\section*{Electrostatic energy of two neutral spherical atoms whose multipoles all vanish}

\subsection*{Question}

I am setting up a pair model for atomic hydrogen in a hydrogen process plasma, and I want the electrostatic part of the interaction between two ground-state atoms whose electron densities stay frozen. Each atom is neutral and spherical, so every multipole moment is zero, and the multipole series gives zero at each order. When I add up nucleus--nucleus, nucleus--cloud and cloud--cloud terms directly, however, something is left over. What is this remainder in closed form, where does it come from, and is it repulsive or attractive?

\subsection*{Answer}

The remainder is the penetration energy. With $R$ in bohr and the energy in hartree it is
\begin{equation}
E(R)=e^{-2R}\left(\frac1R+\frac58-\frac{3R}{4}-\frac{R^2}{6}\right).
\end{equation}
It is repulsive below $R=1.38$ bohr and attractive at every larger distance. The derivation first treats any pair of neutral spherical atoms and then inserts the hydrogen density.

\subsubsection*{1. Premises and conventions}

\begin{itemize}
\item Atomic units are used: lengths in bohr, charges in units of the elementary charge $e$, energies in hartree, and $4\pi\varepsilon_0=1$. Two charges $q$ and $q'$ at distance $d$ then have the energy $qq'/d$.
\item The nuclei A and B are fixed point charges at separation $R>0$. The distances of a point from them are $r_A$ and $r_B$.
\item Each atom has a spherical electron number density $n(r)$ that integrates to its nuclear charge $Z$. The electrons carry the charge density $-n$.
\item The densities are frozen: each atom keeps the density it has in isolation.
\item $E(R)$ is the Coulomb energy between the charges of A and the charges of B. The internal energies of the two atoms are not part of it.
\end{itemize}

For hydrogen, $Z=1$, and the nonrelativistic ground state about a fixed nucleus is $\psi=e^{-r}/\sqrt\pi$, so that
\begin{equation}
n(r)=\frac{e^{-2r}}{\pi},\qquad \int_0^\infty 4\pi r^2 n(r)\,dr=\int_0^\infty 4r^2e^{-2r}\,dr=1 .
\end{equation}

In quantum-mechanical terms, $E(R)$ for hydrogen is the expectation value of
\begin{equation}
\frac1R-\frac1{r_{1B}}-\frac1{r_{2A}}+\frac1{r_{12}}
\end{equation}
in the simple product $\psi_A(1)\psi_B(2)$, because that product has the pair density $n(r_{1A})\,n(r_{2B})$. The product is not antisymmetrised, so exchange terms do not enter this definition.

\subsubsection*{2. Why the multipole series gives zero}

The multipole moments of one atom about its own nucleus are integrals of its charge density times $r^lY_{lm}$. For $l\ge1$ the angular integral of $Y_{lm}$ over a sphere vanishes, and the spherical density can be taken outside that integral. For $l=0$ the moment is proportional to the total charge $Z-Z=0$. All moments are therefore zero, and so is every term of a series built from them.

The gap in the argument lies in the expansion of the Coulomb kernel. For a field point at distance $r$ from the nucleus and a source point at distance $s$, with angle $\gamma$ between their directions,
\begin{equation}
\frac{1}{|\mathbf r-\mathbf s|}=\sum_{l=0}^{\infty}\frac{r_<^{\,l}}{r_>^{\,l+1}}P_l(\cos\gamma),
\end{equation}
where $r_<$ and $r_>$ are the smaller and the larger of $r$ and $s$. The multipole series sets $r_<=s$ and $r_>=r$ everywhere, which treats all the charge as lying inside the field point. An exponential density has charge outside every finite radius, and for that charge the replacement is wrong.

For a spherical source the angular integration removes all terms with $l\ge1$. What survives is $1/r_>$. The multipole form uses $1/r$ in its place, so the error per unit of source charge is
\begin{equation}
\frac1s-\frac1r\quad\text{for } s>r,\qquad 0\quad\text{for } s\le r .
\end{equation}
This difference is the source of the penetration energy.

\subsubsection*{3. Potential of a neutral spherical atom}

The nucleus contributes $Z/r$ to the potential. A shell of radius $s$ and thickness $ds$ holds $4\pi s^2n(s)\,ds$ electrons and contributes minus that number divided by $r_>$. The total potential is
\begin{equation}
V(r)=\frac Zr-\frac1r\int_0^r4\pi s^2n(s)\,ds-\int_r^\infty4\pi s\,n(s)\,ds .
\end{equation}
Neutrality lets us write $Z=\int_0^\infty4\pi s^2n(s)\,ds$. The part of this integral from $0$ to $r$ cancels the second term, and
\begin{equation}
V(r)=\int_r^\infty4\pi s^2n(s)\left(\frac1r-\frac1s\right)ds .
\end{equation}
The integrand is nowhere negative. A neutral spherical atom thus has a potential $V\ge0$, and its value at $r$ is set by the electrons farther out than $r$.

For hydrogen two elementary integrals are needed:
\begin{align}
\int_r^\infty4s^2e^{-2s}\,ds&=e^{-2r}(2r^2+2r+1),\\
\int_r^\infty4s\,e^{-2s}\,ds&=e^{-2r}(2r+1).
\end{align}
Dividing the first by $r$ and subtracting the second gives
\begin{equation}
V(r)=e^{-2r}\left(2r+2+\frac1r-2r-1\right)=e^{-2r}\left(1+\frac1r\right).
\end{equation}
Near the nucleus this tends to the bare-proton form $1/r$. At large $r$ it falls exponentially.

\subsubsection*{4. Energy of the second atom in this potential}

Atom B consists of its nucleus, at distance $R$ from A, and its cloud. Its energy in the potential of A is
\begin{equation}
E(R)=Z_BV_A(R)-K(R),\qquad K(R)=\int n_B(r_B)\,V_A(r_A)\,d^3r .
\end{equation}
This holds for any two neutral spherical atoms with frozen densities. Both $Z_BV_A(R)$ and $K(R)$ are nonnegative. The first is the repulsion felt by nucleus B inside the cloud of A. The second is the attraction felt by cloud B. The sign of $E$ depends on which one is larger.

The formula also shows that overlap is necessary. Suppose that $n_A$ vanishes beyond radius $a$ and $n_B$ beyond radius $b$, with $R>a+b$. Then $V_A(r)=0$ for $r\ge a$. Nucleus B lies in that region, and so does every point of cloud B, because $r_A\ge R-b>a$ there. Hence $E=0$. Hydrogen densities have no such cut-off, and a remainder survives at every $R$ except where the two contributions cancel.

\subsubsection*{5. Reducing the cloud integral to one dimension}

Take polar coordinates about A with the axis pointing to B. Integration over the azimuth gives
\begin{equation}
d^3r\;\to\;2\pi r_A^2\sin\theta\,dr_A\,d\theta .
\end{equation}
The law of cosines reads $r_B^2=r_A^2+R^2-2r_AR\cos\theta$. Differentiating it at fixed $r_A$ yields $r_B\,dr_B=r_AR\sin\theta\,d\theta$, and therefore
\begin{equation}
d^3r\;\to\;\frac{2\pi}{R}\,r_Ar_B\,dr_A\,dr_B,\qquad |R-r_A|\le r_B\le R+r_A .
\end{equation}
The limits on $r_B$ belong to $\theta=0$ and $\theta=\pi$. Writing $r$ for $r_A$ and $s$ for $r_B$,
\begin{equation}
K(R)=\frac{2\pi}{R}\int_0^\infty r\,V(r)\left[\int_{|R-r|}^{R+r}s\,n(s)\,ds\right]dr .
\end{equation}

For the hydrogen density, integration by parts gives
\begin{equation}
\int_a^b\frac{s\,e^{-2s}}{\pi}\,ds=\frac{(2a+1)e^{-2a}-(2b+1)e^{-2b}}{4\pi}.
\end{equation}
We set $a=|R-r|$ and $b=R+r$, and use $rV(r)=(r+1)e^{-2r}$. The prefactors combine to $(2\pi/R)/(4\pi)=1/(2R)$, so
\begin{equation}
K(R)=\frac1{2R}\left(I_1+I_2-I_3\right).
\end{equation}
Here $I_1$ comes from the lower limit $a$ with $r<R$, $I_2$ from the lower limit with $r>R$, and $I_3$ from the upper limit $b$.

\subsubsection*{6. The three integrals}

\textbf{Region $r<R$.} Here $|R-r|=R-r$, and the exponentials multiply to $e^{-2r}e^{-2(R-r)}=e^{-2R}$, which does not depend on $r$. A polynomial is left:
\begin{align}
I_1&=e^{-2R}\int_0^R(r+1)(2R+1-2r)\,dr\nonumber\\
&=e^{-2R}\int_0^R\left[-2r^2+(2R-1)r+2R+1\right]dr\nonumber\\
&=e^{-2R}\left(-\frac{2R^3}{3}+R^3-\frac{R^2}{2}+2R^2+R\right)\nonumber\\
&=e^{-2R}\left(\frac{R^3}{3}+\frac{3R^2}{2}+R\right).
\end{align}

\textbf{Region $r>R$.} Substitute $r=R+t$. The exponent becomes $-2r-2(r-R)=-2R-4t$, and
\begin{align}
I_2&=e^{-2R}\int_0^\infty(t+R+1)(2t+1)e^{-4t}\,dt\nonumber\\
&=e^{-2R}\int_0^\infty\left[2t^2+(2R+3)t+R+1\right]e^{-4t}\,dt .
\end{align}
The moments of $e^{-4t}$ with weights $1$, $t$ and $t^2$ are $1/4$, $1/16$ and $1/32$. Hence
\begin{equation}
I_2=e^{-2R}\left(\frac1{16}+\frac{2R+3}{16}+\frac{R+1}{4}\right)=e^{-2R}\left(\frac{3R}{8}+\frac12\right).
\end{equation}

\textbf{Upper limit.} The exponent is $-2r-2(R+r)=-2R-4r$, and the same moments apply:
\begin{align}
I_3&=e^{-2R}\int_0^\infty(r+1)(2r+2R+1)e^{-4r}\,dr\nonumber\\
&=e^{-2R}\left(\frac1{16}+\frac{2R+3}{16}+\frac{2R+1}{4}\right)
=e^{-2R}\left(\frac{5R}{8}+\frac12\right).
\end{align}

In the combination $I_1+I_2-I_3$ the constants $1/2$ cancel, and the terms linear in $R$ add to $R+3R/8-5R/8=3R/4$. Division by $2R$ gives
\begin{equation}
K(R)=e^{-2R}\left(\frac{R^2}{6}+\frac{3R}{4}+\frac38\right).
\end{equation}

\subsubsection*{7. The result and its parts}

Subtracting $K(R)$ from $V(R)=e^{-2R}(1+1/R)$, and using $1-3/8=5/8$, we obtain
\begin{equation}
\boxed{E(R)=e^{-2R}\left(\frac1R+\frac58-\frac{3R}{4}-\frac{R^2}{6}\right)}
\end{equation}

The same energy can be sorted by pairs of charges, as in your direct sum. The nuclei contribute $E_{nn}=1/R$. The potential of cloud A alone is $V(r)-1/r$, so each of the two nucleus--cloud terms is
\begin{equation}
E_{nc}=V(R)-\frac1R=-\frac1R+e^{-2R}\left(1+\frac1R\right).
\end{equation}
For the cloud--cloud term, cloud B with its negative charge sits in the potential $V(r_A)-1/r_A$:
\begin{equation}
E_{cc}=\int n_B\left(\frac1{r_A}-V(r_A)\right)d^3r=\left(\frac1R-V(R)\right)-K(R).
\end{equation}
The bracket on the right is the integral of $n_B/r_A$, which equals $-E_{nc}$ because the two atoms are alike. Written out,
\begin{equation}
E_{cc}=\frac1R-e^{-2R}\left(\frac1R+\frac{11}{8}+\frac{3R}{4}+\frac{R^2}{6}\right).
\end{equation}
In the sum $E_{nn}+2E_{nc}+E_{cc}$ the pure $1/R$ terms have coefficients $1-2+1=0$. This is the cancellation that the multipole series describes. The exponential parts do not cancel, and they add up to the boxed result.

\subsubsection*{8. Two limits as checks}

\textbf{Small $R$.} Expanding the exponential gives
\begin{equation}
E(R)=\frac1R-2+\frac58+O(R).
\end{equation}
Each piece can be found independently. The term $1/R$ is the proton--proton repulsion. Each proton at the centre of the other cloud has the energy $-\int_0^\infty4r\,e^{-2r}\,dr=-1$, which makes $-2$ for both. Two coincident clouds repel with the energy
\begin{equation}
\int_0^\infty4r^2e^{-2r}\left[\frac1r-e^{-2r}\left(1+\frac1r\right)\right]dr=1-\frac38=\frac58 .
\end{equation}

\textbf{Large $R$.} The highest power in the bracket dominates, so
\begin{equation}
E(R)\sim-\frac{R^2}{6}e^{-2R}.
\end{equation}
For every fixed power $m$, $R^mE(R)\to0$ as $R\to\infty$. All coefficients of an expansion of $E$ in powers of $1/R$ are therefore zero, although $E$ itself is not the zero function. The vanishing multipole series and the finite penetration energy are consistent.

\subsubsection*{9. Repulsive or attractive?}

The exponential is positive, so the sign of $E$ is that of
\begin{equation}
p(R)=\frac1R+\frac58-\frac{3R}{4}-\frac{R^2}{6},\qquad p'(R)=-\frac1{R^2}-\frac34-\frac R3<0 .
\end{equation}
The function $p$ falls steadily from $+\infty$ to $-\infty$ and crosses zero once, at
\begin{equation}
R_0=1.378\ \text{bohr}.
\end{equation}
The energy is positive for $R<R_0$ and negative for $R>R_0$.

A negative energy is not yet an attractive force, since the force is $-dE/dR$. The derivative is
\begin{equation}
\frac{dE}{dR}=e^{-2R}\,g(R),\qquad g(R)=\frac{R^2}{3}+\frac{7R}{6}-2-\frac2R-\frac1{R^2}.
\end{equation}
Each $R$-dependent term of $g$ increases with $R$, and $g$ runs from $-\infty$ to $+\infty$. It has one zero, which is the single minimum of $E$:
\begin{equation}
R_m=1.872\ \text{bohr}.
\end{equation}
So ``repulsive'' and ``attractive'' in the opening statement refer to the sign of the energy. The force itself pushes the atoms apart for $R<R_m$ and pulls them together for $R>R_m$. Between $R_0$ and $R_m$ the energy is negative while the force is still repulsive.

The origin of the negative sign can be read from $I_1$. For $r_A<R$ its integrand carries the constant factor $e^{-2R}$: moving away from A weakens the potential of A by the same exponential factor by which the density of B grows along the axis. Contributions accumulate over the whole range from $0$ to $R$ and produce the term $R^2/6$ in $K$. Nucleus B samples the potential of A at one point and has no such growing factor. The ratio
\begin{equation}
\frac{K(R)}{V(R)}=\frac{R^2/6+3R/4+3/8}{1+1/R}
\end{equation}
increases with $R$, because its numerator grows and its denominator falls. It passes through 1 at $R_0$. Beyond that distance the attraction of cloud B to atom A outweighs the repulsion of nucleus B.

The energy $E(R)$ of two frozen hydrogen atoms is plotted against their separation, together with its two parts $V(R)$ and $K(R)$. The curves of $V$ and $K$ cross at $R_0=1.378$ bohr, where $E$ changes sign. The minimum of $E$ follows at $R_m=1.872$ bohr, and beyond it $E$ rises towards zero from below.

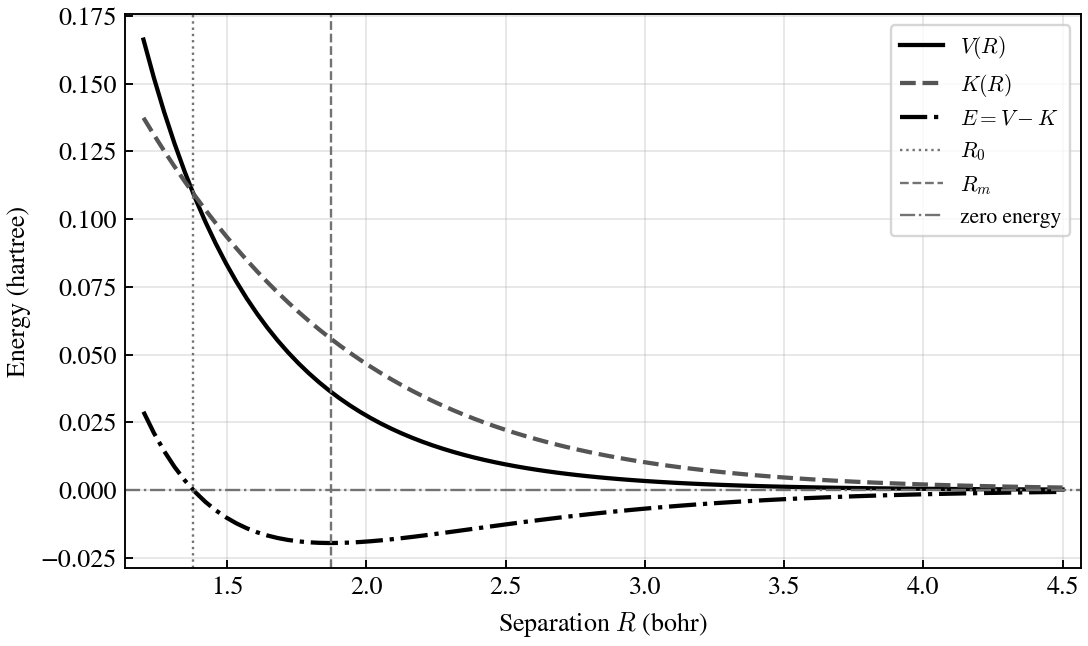

\subsubsection*{10. Numerical illustration: H with H}

Take two hydrogen atoms with their nuclei 1.0~\AA{} apart. In atomic units the distance is $R=1.8897$, which lies beyond $R_0$. Multiplying the formulas of section 7 by the hartree energy gives, with each entry rounded separately:

\begin{center}
\begin{tabular}{lr}
Contribution & Energy (eV)\\
\hline
nucleus--nucleus, $E_{nn}$ & 14.400\\
nucleus A--cloud B, $E_{nc}$ & -13.449\\
nucleus B--cloud A, $E_{nc}$ & -13.449\\
cloud--cloud, $E_{cc}$ & 11.966\\
\hline
sum, $E$ & -0.533
\end{tabular}
\end{center}

The grouping of section 4 gives the same sum from two terms. Nucleus B in the potential of atom A contributes $V(R)=0.950$ eV, and cloud B lowers the energy by $K(R)=1.484$ eV. The difference $V-K$ is the penetration energy of -0.533 eV: at this distance the frozen atoms have a negative electrostatic energy, although every multipole moment of both is zero.